Crossover temperature between fluoride deposition and oxide etching

The statement under comment: "In each cycle the mass A_d exp(−E_d/RT) is deposited and the mass A_e exp(−E_e/RT) is etched. If E_e > E_d and A_e > A_d, the net mass change vanishes at T* = (E_e − E_d)/(R ln(A_e/A_d)), with etching above T* and growth below it."

1. At "is deposited … is etched": what is being counted

Let m_d be the mass of solid added per unit area in one cycle, and m_e the mass of solid removed per unit area in the same cycle. Both are counted as positive. The net change is

Δm = m_d − m_e,

so Δm > 0 means growth and Δm < 0 means etching. This difference is a balance of mass: what enters the solid, less what leaves it. It holds even if both processes occur during the same exposure.

For trimethylaluminium and HF on AlF₃, take the following two overall reactions as premises of the model.

Deposition: Al(CH₃)₃ + 3 HF → AlF₃ + 3 CH₄

Etching by ligand exchange: AlF₃ + 2 Al(CH₃)₃ → 3 AlF(CH₃)₂

AlF₃ is the solid, and all other species are gases that leave the surface. The first reaction contributes to m_d, the second to m_e. The film is assumed to be thick enough that some AlF₃ remains at the end of every cycle. Without that premise m_e would be capped by the amount of film present, and its temperature law would change at the cap.

2. At "exp(−E/RT)": how a rate law becomes a mass per cycle

An Arrhenius law is a statement about a rate, while the balance needs a mass. Suppose that a process runs at the mass rate j per unit area during an exposure of length t, with temperature and pressure held constant, and that j does not change as the exposure proceeds. With j = j₀ exp(−E/RT), integration over the exposure gives

m = ∫₀ᵗ j dt′ = j₀ t exp(−E/RT).

This has the required form, with A = j₀ t. The prefactor therefore contains the exposure time. The energy E is the one in the rate law.

A self-limiting process behaves differently. Let it obey dm/dt = k (m_s − m), with m = 0 at the start, a saturation mass m_s that does not depend on temperature, and k = k₀ exp(−E/RT). Then

m = m_s [1 − exp(−x)], where x = kt.

Define the local activation energy of any positive mass m(T) by

E_loc = −R d(ln m)/d(1/T).

Two factors are needed. First, d(ln m)/d(ln x) = x exp(−x)/[1 − exp(−x)] = x/(exp(x) − 1). Second, d(ln x)/d(1/T) = −E/R. Their product gives

E_loc = E x/(exp(x) − 1).

For x → 0 this tends to E, and for x → ∞ it tends to 0. A saturated half-reaction thus enters the balance with an energy near zero, whatever the barrier of its elementary step.

The premise of the statement can now be put precisely. Over the temperature interval considered, and at fixed exposures, m_d and m_e each have a constant local activation energy, E_d and E_e. Integrating the definition of E_loc at constant E gives ln m = ln A − E/(RT), which is the assumed law. The energies are effective parameters of a whole cycle. E_d may be zero or negative; a negative value describes a deposited mass that falls as the temperature rises.

3. At "ln(A_e/A_d)": units and meaning of the prefactors

A_d and A_e are masses per unit area and per cycle. They must be expressed in the same unit, so that their ratio is a pure number and its logarithm is defined. The energies are molar, which is why R appears; for energies per particle, k_B takes its place.

Each ln A is the intercept of ln m against 1/T, extended to 1/T = 0. A is a parameter of the line within the interval of the fit. The statement does not require that a cycle ever moves the mass A.

Two abbreviations shorten what follows:

ΔE = E_e − E_d and L = ln(A_e/A_d).

The conditions of the statement then read ΔE > 0 and L > 0.

4. At "vanishes at T*": the algebra in full

Set Δm = 0:

A_d exp(−E_d/RT) = A_e exp(−E_e/RT).

Both sides are positive. Divide by A_d and multiply by exp(E_e/RT):

exp[(E_e − E_d)/RT] = A_e/A_d.

The logarithm is one-to-one on positive numbers, so this equation is equivalent to

ΔE/(RT) = L.

Since L is not zero, it can be solved for T:

T* = ΔE/(R L) = (E_e − E_d)/(R ln(A_e/A_d)).

Every step can be reversed. T* is therefore a zero of Δm, and there is no other zero at positive finite temperature. Both ΔE and L are positive, so T* is positive.

The common mass at the crossover follows by inserting 1/(RT*) = L/ΔE into m_d:

m* = A_d exp(−E_d L/ΔE) = A_d (A_d/A_e)^(E_d/ΔE).

5. At "etching above T* and growth below it": the sign has to be proved

A zero alone does not say which process wins on which side. Form the ratio

m_e/m_d = exp[L − ΔE/(RT)].

Replace L by ΔE/(RT*):

m_e/m_d = exp[(ΔE/R)(1/T* − 1/T)].

The net change then factorises:

Δm = m_d {1 − exp[(ΔE/R)(1/T* − 1/T)]}.

The factor m_d is positive. For T > T* the difference 1/T* − 1/T is positive, and so is ΔE. The exponential then exceeds 1 and Δm < 0, which is etching. For T < T* the exponential is less than 1 and Δm > 0, which is growth.

6. At "If E_e > E_d and A_e > A_d": what each condition does

The first condition makes m_e/m_d increase with temperature. The second lets it reach 1. With ΔE > 0 the ratio rises from 0 as T → 0 towards A_e/A_d as T → ∞, without attaining that limit. It passes through 1 at a finite temperature if and only if A_e/A_d > 1.

The remaining cases follow from the same ratio:

ΔE > 0, L ≤ 0: m_e/m_d < 1 at every finite T; growth throughout.
ΔE < 0, L ≥ 0: m_e/m_d > 1 at every finite T; etching throughout.
ΔE < 0, L < 0: the formula gives a positive T*, but etching lies below it and growth above.
ΔE = 0: the ratio is A_e/A_d at every T; there is no isolated crossover.

A positive value of T* is thus not enough to place etching on the hot side. The sign of ΔE decides that.

Part of the result survives when the local energies vary with temperature. By the definition in comment 2,

d ln(m_e/m_d)/dT = (E_e,loc − E_d,loc)/(RT²).

If E_e,loc > E_d,loc throughout an interval, the ratio increases there, and the interval contains at most one crossover. If the net change is positive at the lower end and negative at the upper end, continuity supplies that crossover. The closed formula for T* needs the constant energies; the order of growth and etching does not.

7. At "growth below it": growth need not increase on cooling

Differentiate the net change:

dΔm/dT = (E_d m_d − E_e m_e)/(RT²).

Take E_d > 0 first. The derivative is positive when m_e/m_d < E_d/E_e, and negative when the inequality is reversed. Since the ratio increases with T, growth per cycle has one maximum, at the temperature T_m where m_e/m_d = E_d/E_e. Taking logarithms,

L − ΔE/(RT_m) = ln(E_d/E_e),

and therefore

T_m = ΔE/{R [L + ln(E_e/E_d)]}.

Because E_e > E_d, the added logarithm is positive and T_m < T*. On cooling from T*, growth per cycle rises until T_m and then declines towards zero.

If E_d ≤ 0 < E_e, the derivative is negative at every temperature. Growth per cycle then increases on cooling throughout, and there is no maximum.

8. At "vanishes": how steeply the balance tips

At T = T* the two masses both equal m*. The derivative of comment 7 becomes

(dΔm/dT) at T* = m* (E_d − E_e)/(RT*²) = −m* ΔE/(RT*²).

The first-order Taylor expansion about the crossover is therefore

Δm ≈ −m* [ΔE/(RT*²)] (T − T*).

The slope contains the difference of the energies, while the position T* contains that difference divided by L. Two processes may share the same T* and still differ in how closely the temperature must be held for a given tolerance in Δm.

9. At "T*": the crossover belongs to a recipe

By comment 2 a prefactor can contain an exposure time. Suppose that the trimethylaluminium exposure is lengthened by a factor f > 1, that the etched mass is proportional to this exposure, and that the deposited mass is already saturated and stays the same. Then A_e becomes f A_e, with A_d and both energies unchanged. The new crossover T*_f obeys

ΔE/(RT*_f) = L + ln f,

or

1/T*_f = 1/T* + (R/ΔE) ln f.

A longer exposure lowers the crossover temperature. A film held at a temperature between T*_f and T* grows with the short exposure and is etched with the long one. A quoted T* therefore has to be accompanied by the exposures to which it refers.

If both masses are proportional to their exposures and both exposures are lengthened by the same factor, A_e/A_d is unchanged and T* stays where it was.

10. At "(E_e − E_d)/(R ln(A_e/A_d))": getting T* from masses

The prefactors can be eliminated. Let the two masses be known at one temperature T₀, and let

w = ln[m_e(T₀)/m_d(T₀)].

The ratio in comment 5, evaluated at T₀, gives w = (ΔE/R)(1/T* − 1/T₀). Hence

1/T* = 1/T₀ + R w/ΔE.

This form changes the effect of an error in ΔE. If the prefactors are held fixed, differentiation of T* = ΔE/(RL) gives

∂T*/∂ΔE = T*/ΔE.

If the masses at T₀ are held fixed instead, differentiation of 1/T* gives −(1/T*²) ∂T*/∂ΔE = −R w/ΔE², and so

∂T*/∂ΔE = T*² R w/ΔE² = (T*/ΔE)(1 − T*/T₀).

The last step uses R w/ΔE = 1/T* − 1/T₀. The closer T₀ lies to the crossover, the smaller this derivative becomes, and at T₀ = T* it is zero. A nonzero net change Δm at T₀ does not by itself fix w: adding the same mass to both m_d and m_e leaves Δm unchanged but alters their ratio.

11. At "net mass change": fluoride on an oxide

When fluoride is deposited while oxide is etched, the two terms refer to different solids. Let m_d be the mass of fluoride that the cycle leaves behind, and m_e the mass of oxide that has disappeared, including oxide converted to fluoride. The balance Δm = m_d − m_e still holds. If both masses obey the assumed laws, T* is still the temperature of zero net mass change.

Zero mass change is then not zero thickness change. For dense layers with temperature-independent densities ρ_d of the fluoride and ρ_e of the oxide, the thickness changes by

Δh = m_d/ρ_d − m_e/ρ_e.

It vanishes when m_e/m_d = ρ_e/ρ_d. Taking logarithms gives L − ΔE/(RT_h) = ln(ρ_e/ρ_d), and therefore

T_h = ΔE/(R ln[A_e ρ_d/(A_d ρ_e)]),

provided that the logarithm is positive. If ρ_e > ρ_d, then T_h > T*. Between these two temperatures the stack loses mass and yet becomes thicker. A crossover read from mass and one read from thickness are then two different quantities.

For AlF₃ deposited on and removed from AlF₃ of the same density, ρ_d = ρ_e and the two temperatures coincide. That is the case treated in the illustration.

12. At "vanishes", once more: no net change is not no reaction

At T* each cycle adds as many formula units of AlF₃ as it removes. Add the two reactions of comment 1 with equal weight. AlF₃ cancels, and

3 Al(CH₃)₃ + 3 HF → 3 AlF(CH₃)₂ + 3 CH₄

remains. The film takes part as an intermediate and is restored in amount. If n* formula units per unit area are exchanged per cycle, the cycle consumes 3n* molecules of trimethylaluminium and 3n* molecules of HF per unit area. With M the mass of one formula unit, n* = m*/M. A mass reading of zero at the end of the cycle therefore does not show that the surface was inactive.

13. The statement in numbers: HF and trimethylaluminium on AlF₃

The four parameters of this model film are assumed: E_d = 4 kJ/mol, E_e = 60 kJ/mol, A_d = 100 ng/cm² and A_e = 4 × 10⁷ ng/cm², the masses being per cycle. All results below belong to this model.

The energy difference is ΔE = 56 kJ/mol, and L = 12.90. The crossover lies at

T* = ΔE/(RL) = 522.1 K.

At that temperature deposition and etching each move m* = 39.8 ng/cm² per cycle. With atomic masses of 26.98 amu for Al and 19.00 amu for F, this corresponds to n* = 2.85 × 10¹⁴ formula units of AlF₃ per cm². By comment 12 the cycle consumes 8.56 × 10¹⁴ molecules of each reactant per cm² while the film mass stays the same.

Two temperatures, one on each side of T*, show the change of sign (masses in ng/cm² per cycle):

T = 480 K: m_d = 36.7, m_e = 11.8, Δm = 24.9; growth.
T = 560 K: m_d = 42.4, m_e = 101, Δm = −58.9; etching.

The slope of Δm at the crossover is −0.983 ng/cm² per kelvin. The greatest growth per cycle occurs at T_m = 432 K, below the crossover.

The mass per unit area and cycle is plotted against temperature for deposition, etching and their difference Δm, with E_d = 4 kJ/mol, E_e = 60 kJ/mol, A_d = 100 ng/cm² and A_e = 4 × 10⁷ ng/cm² held fixed. The curves of m_d and m_e cross at T*, where Δm changes sign. On cooling from T*, Δm rises to its maximum at T_m and then declines, because m_e is already small there and m_d keeps falling.

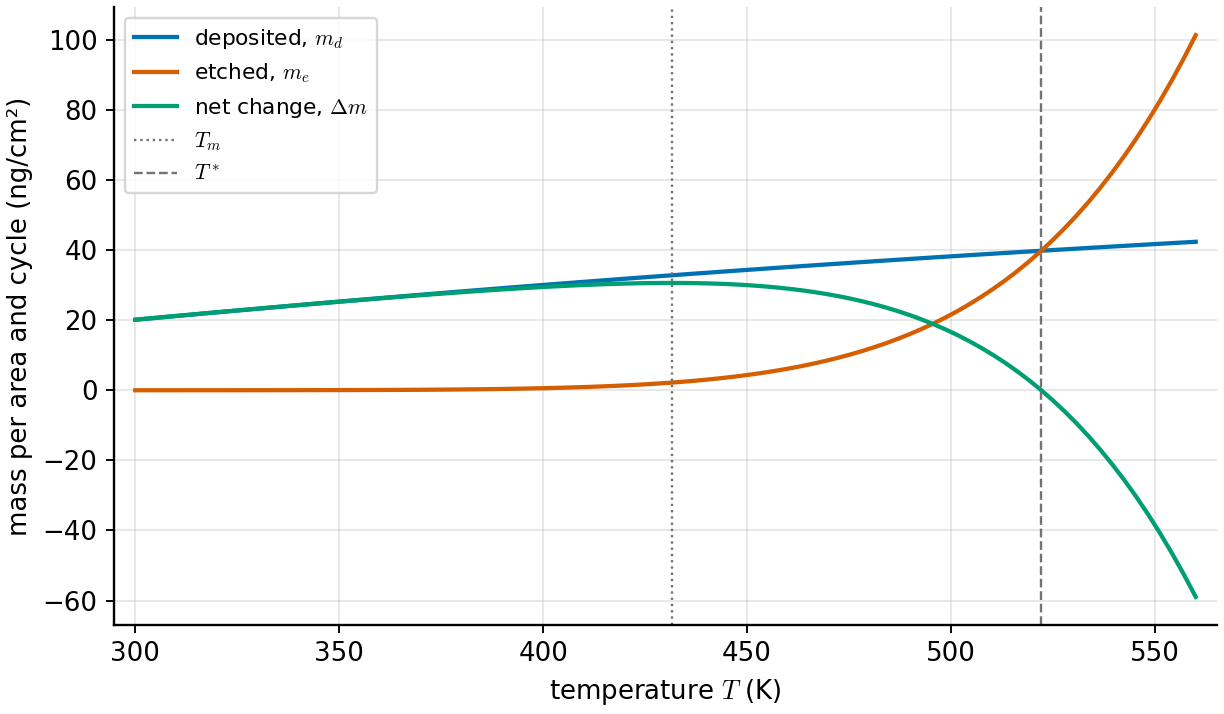

Lengthening the trimethylaluminium exposure by a factor of 2, under the premises of comment 9, moves the crossover to 495.5 K.

Finally, let ΔE be overestimated by 5 %. With the prefactors held fixed, the calculated T* rises by 26.1 K. With the two masses at 560 K held fixed, it rises by 1.69 K. In this model, T* calculated from the two masses at 560 K is less sensitive to this error in ΔE than T* calculated from the prefactors.